QUESTION: Resistance, capacitance and matching of a silicon rf-SET from three reflection readings

I am working on an exercise about radio-frequency readout of a silicon single-electron transistor (SET). For a small signal the SET is a linear resistance R in parallel with a capacitance C. This pair is in series with an inductor L, and the whole chain terminates a line of real impedance Z₀ = 50 Ω. The inductor is lossless, and R, C and L don't depend on frequency.

The data were made for the exercise and rounded as readings would be:

• L = 820 nH, with an uncertainty of 2 %
• the reflection coefficient Γ is real at f₀ = 248.5 ± 0.1 MHz
• at f₀ its magnitude is |Γ₀| = 0.21 ± 0.01
• at f₁ = 252.0 MHz its magnitude is |Γ₁| = 0.45 ± 0.01

The uncertainties are independent standard deviations; Z₀ and f₁ count as free of error. My phase reference may be off by 180°, so I know where Γ is real but not its sign there.

What are R and C, how far is the SET from matching the line, and how do the errors carry through?

ANSWER

The readings at f₀ leave two candidate pairs (R, C), one for each sign of Γ₀. The reading at f₁ decides between them.

1. What a real Γ says about the circuit

With time dependence exp(+iωt), the impedance at the end of the line is

Z(ω) = iωL + R/(1 + iωRC),

so that

Re Z = R/(1 + ω²R²C²)
Im Z = ωL − ωR²C/(1 + ω²R²C²).

The reflection coefficient is Γ = (Z − Z₀)/(Z + Z₀), and its imaginary part is

Im Γ = 2Z₀ Im Z / |Z + Z₀|².

Hence Γ is real where Im Z = 0. For ω > 0 this requires

1 + ω₀²R²C² = R²C/L, or ω₀² = 1/(LC) − 1/(RC)².

A positive ω₀² needs R > √(L/C). Putting the first form into Re Z gives the resistance that the line sees at ω₀ = 2πf₀:

r = Z(ω₀) = L/(RC).

No expansion in large R was made: the result holds at the frequency of zero reactance for every R > √(L/C).

2. Solving for R and C

The measured Γ₀ gives r directly:

r = Z₀(1 + Γ₀)/(1 − Γ₀).

Define X = ω₀L, which is 1280 Ω here. Since RC = L/r, the equation for ω₀² becomes 1/(LC) = ω₀² + r²/L². Therefore

C = L/(r² + X²)
R = L/(rC) = r + X²/r.

The two signs of Γ₀ give

Candidate A, Γ₀ = −0.21: r = 32.6 Ω, R = 50.2 kΩ, C = 0.500 pF
Candidate B, Γ₀ = +0.21: r = 76.6 Ω, R = 21.5 kΩ, C = 0.498 pF

3. Choosing the sign

Let s = ω/ω₀. Then ωL = sX and ωRC = sX/r. With rR = r² + X², the impedance at any frequency is

Z = isX + (r² + X²)/(r + isX).

At s = 1 the second term is r − iX, and Z = r as it should be. At s = f₁/f₀ the formula predicts

Candidate A: |Γ₁| = 0.450
Candidate B: |Γ₁| = 0.334

These predictions inherit errors from f₀, L and |Γ₀|. I shift each input by its uncertainty, one at a time, recompute the prediction, and add the three changes in quadrature together with the reading error of |Γ₁|. The combined uncertainty of the comparison is 0.016 for A and 0.013 for B.

The reading 0.45 lies within one such uncertainty of A and more than five away from B. So Γ₀ is negative, and candidate A is the solution.

The frequency f = ω/(2π) is varied in the plot of |Γ| for both candidates, with L = 820 nH, Z₀ = 50 Ω and each candidate's R and C held fixed. The two curves meet at f₀, where the magnitude cannot tell them apart, and separate on either side. At f₁ the reading falls on the curve of A, well above that of B.

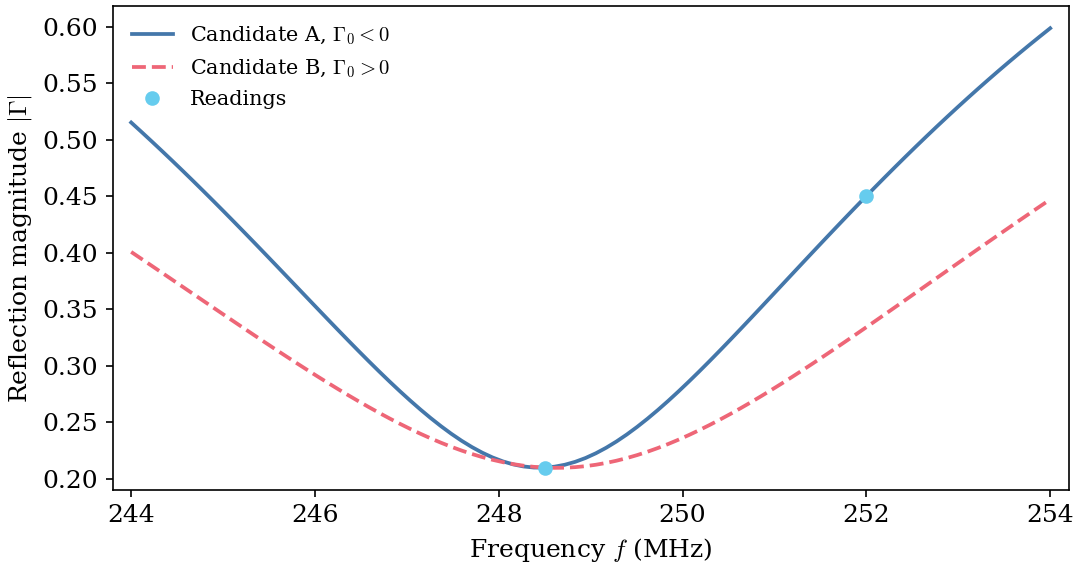

4. How the errors carry through

Take logarithmic differentials. From the formula for r,

δr/r = 2 δΓ₀/(1 − Γ₀²).

Define p = r/R = r²/(r² + X²), the share of r² in the sum r² + X². Since X = 2πf₀L, we have δX/X = δf₀/f₀ + δL/L, and the formulas of section 2 give

δR/R = 2(1 − p)(δf₀/f₀ + δL/L) − (1 − 2p) δr/r
δC/C = −(1 − 2p) δL/L − 2(1 − p) δf₀/f₀ − 2p δr/r.

Here p = 6.5 × 10⁻⁴. The contributions to the relative error of R are then

from L: 4.0 %
from Γ₀: 2.1 %
from f₀: 0.080 %

The inductor contributes most, because R contains L² through X². Adding independent errors in quadrature gives

R = 50.2 ± 2.3 kΩ
C = 0.500 ± 0.010 pF.

The errors of R and C are not independent of each other. A larger L raises the inferred R and lowers the inferred C.

5. How far from matching?

Matching means Γ = 0, that is Z = Z₀. This takes two conditions: zero reactance, and L/(RC) = Z₀. With L and C held fixed, the SET resistance that matches the line is

Rₘ = L/(CZ₀) = (r² + X²)/Z₀ = 32.8 ± 1.3 kΩ.

Its error follows from

δRₘ/Rₘ = 2(1 − p)(δf₀/f₀ + δL/L) + 2p δr/r.

The frequency has to follow as well. Setting RC = L/Z₀ in the condition for zero reactance gives

ωₘ² = 1/(LC) − (Z₀/L)²,

or fₘ = 248.39 MHz, which is 0.11 MHz below f₀.

For the distance from matching, don't divide the two resistances and combine their errors as if they were independent. Divide the formulas instead:

R/Rₘ = Z₀/r = (1 − Γ₀)/(1 + Γ₀).

Both L and f₀ have dropped out. The relative error of this ratio is that of r alone:

R/Rₘ = 1.53 ± 0.032.

So the SET is too resistive for a match by this factor. The ratio is known to 2.1 %, while R itself is known to 4.5 %, since the uncertainty of the inductor moves R and Rₘ together.

To reach the match at fixed L and C, lower the SET resistance by the factor 1.53 and move the drive from f₀ to fₘ.